A layered crystal can be treated with plane waves: expand the displacement in $e^{2\pi i n x/L}$ with $|n|\le N$, where $L$ is the period, and insert the Fourier coefficients of the stiffness directly into the wave equation. How many waves are enough depends on what happens at the interfaces.

The test case is a model stack, not a particular material. Its two layers have equal density, a stiffness ratio of 4:1 and thicknesses $2L/3$ (stiff) and $L/3$ (soft). The mode repeats in every period and, for sharp interfaces, has its displacement nodes exactly there, so the interfaces carry the largest stress. In two variants the stiffness changes linearly across a ramp of width $w$. Each error is measured against the exact frequency of the same profile.

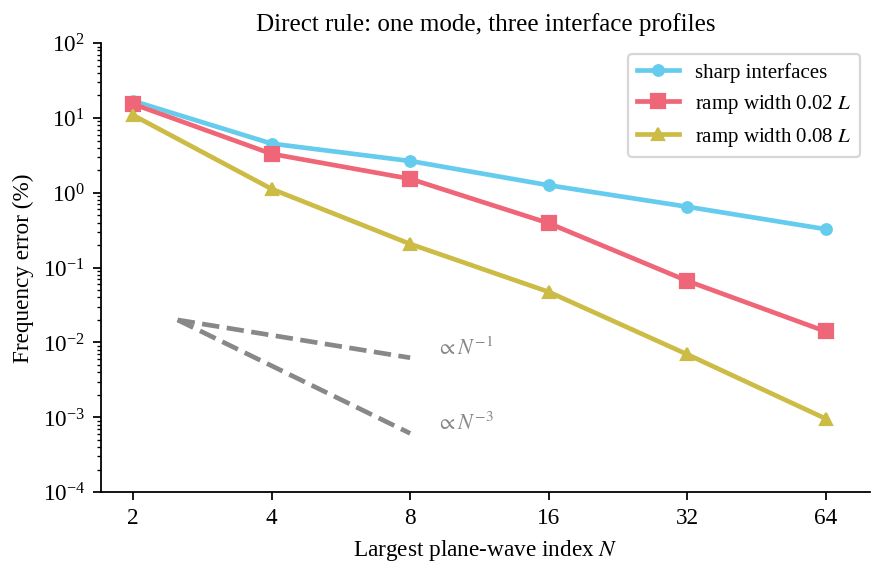

## Exercise

Two facts help. The frequency error $\varepsilon$ is positive and, for large $N$, proportional to the elastic energy in the omitted waves. The strain is stress divided by stiffness, and the stress is continuous.

**1.** Find a rule that carries a point $(N,\varepsilon)$ from the curve for one narrow ramp to the curve for another, $s$ times as wide. Test it on the two ramped profiles.

**2.** A new stack has ramps of width $0.04\,L$ and is otherwise the same. Which $N$ brings the error down to 0.01 %? Which $N$ would sharp interfaces need?

**3.** Suppose the stack you care about has sharp interfaces. A colleague suggests computing it with ramps of $0.02\,L$ to speed up convergence. The exact frequency of that ramped stack is 1.3 % higher than that of the sharp one. Does the suggestion pay at $N=8$? At $N=64$?

## Solution

**1. The scaling rule.** Start with the two limiting slopes. From $N=8$ onwards, the blue curve runs nearly parallel to the upper dashed guide. The right end of the yellow curve comes close to the slope of the lower one.

At a sharp interface the strain jumps, so its Fourier coefficients fall as $1/n$. The omitted energy is a sum of $1/n^2$ over $n>N$, which gives $1/N$. A ramp makes the strain continuous, leaving only kinks. Once the waves resolve the ramp, the coefficients fall as $1/n^2$, and the omitted energy as $1/N^3$.

What decides between the two regimes is the ramp width compared with the shortest wavelength, $L/N$. Changing $w$ stretches the strain profile at the interface without altering its shape, so the size of the coefficients can be written as $F(nw/L)/n$. Summing their squares gives

$$\varepsilon\simeq\frac1N\,g\!\left(\frac{Nw}{L}\right),$$

with one function $g$ for all narrow ramps. To keep $Nw$ fixed when $w$ grows by a factor $s$, $N$ must shrink by $s$; the prefactor then raises the error by $s$:

$$(N,\ \varepsilon)\;\rightarrow\;(N/s,\ s\,\varepsilon).$$

From salmon to yellow, $s=4$. Take the last salmon point, about 0.014 % at $N=64$. The rule sends it to $N=16$ and 0.056 %. The yellow marker there lies just below 0.05 %, a mismatch of roughly 20 %. For comparison, the two curves at $N=16$ are a factor of about eight apart. Now move the salmon point at $N=32$ in the same way: it also lands above the yellow curve, by a little more. Some mismatch is to be expected. The rule takes the ramp to be narrow compared with the layers, yet $0.08\,L$ is about a quarter of the soft layer, whatever the value of $N$. It also treats the sum over waves as smooth, which is poorer when few waves are used.

**2. The new stack.** Going from $0.08\,L$ to $0.04\,L$ means $s=1/2$: $N$ doubles and the error halves. An error of 0.01 % on the new curve therefore corresponds to 0.02 % on the yellow one. Follow yellow down to that height. It gets there slightly before the midpoint between the ticks 16 and 32, at $N\approx22$. The new stack thus needs

$$N\approx2\times22=44.$$

The curve is steep here, so even a 20 % mistake in the predicted error would move $N$ by only about 7 %. The test in part 1 suggests that the narrower ramp has the slightly larger scaled error, so the mid-forties are a sensible choice.

For sharp interfaces, the blue curve is at about 0.33 % for $N=64$. If the $1/N$ law continues beyond the plotted range, reaching 0.01 % takes

$$N\approx64\times\frac{0.33}{0.01}\approx2100.$$

A ramp covering one twenty-fifth of the period reduces the required $N$ by a factor of nearly fifty.

**3. Smearing a sharp interface.** The ramp raises the true frequency, and truncation raises the computed one further, so the two errors add up. At $N=8$ the salmon marker is at about 1.5 %. Relative to the sharp stack, the ramped calculation is therefore too high by

$$1.013\times1.015-1\approx2.8\,\%.$$

The blue marker at the same $N$ stands at about 2.7 %. Nothing has been gained: waves of length $L/8$ are much too long to resolve a ramp of $0.02\,L$, so both calculations return nearly the same frequency. The salmon marker lies lower only because its error is measured from a reference that is itself 1.3 % higher.

At $N=64$ the ramped calculation has almost converged, but to a frequency 1.3 % above the one wanted. The slower sharp calculation is only 0.33 % off. The steep slope is useful when the ramp belongs to the stack itself.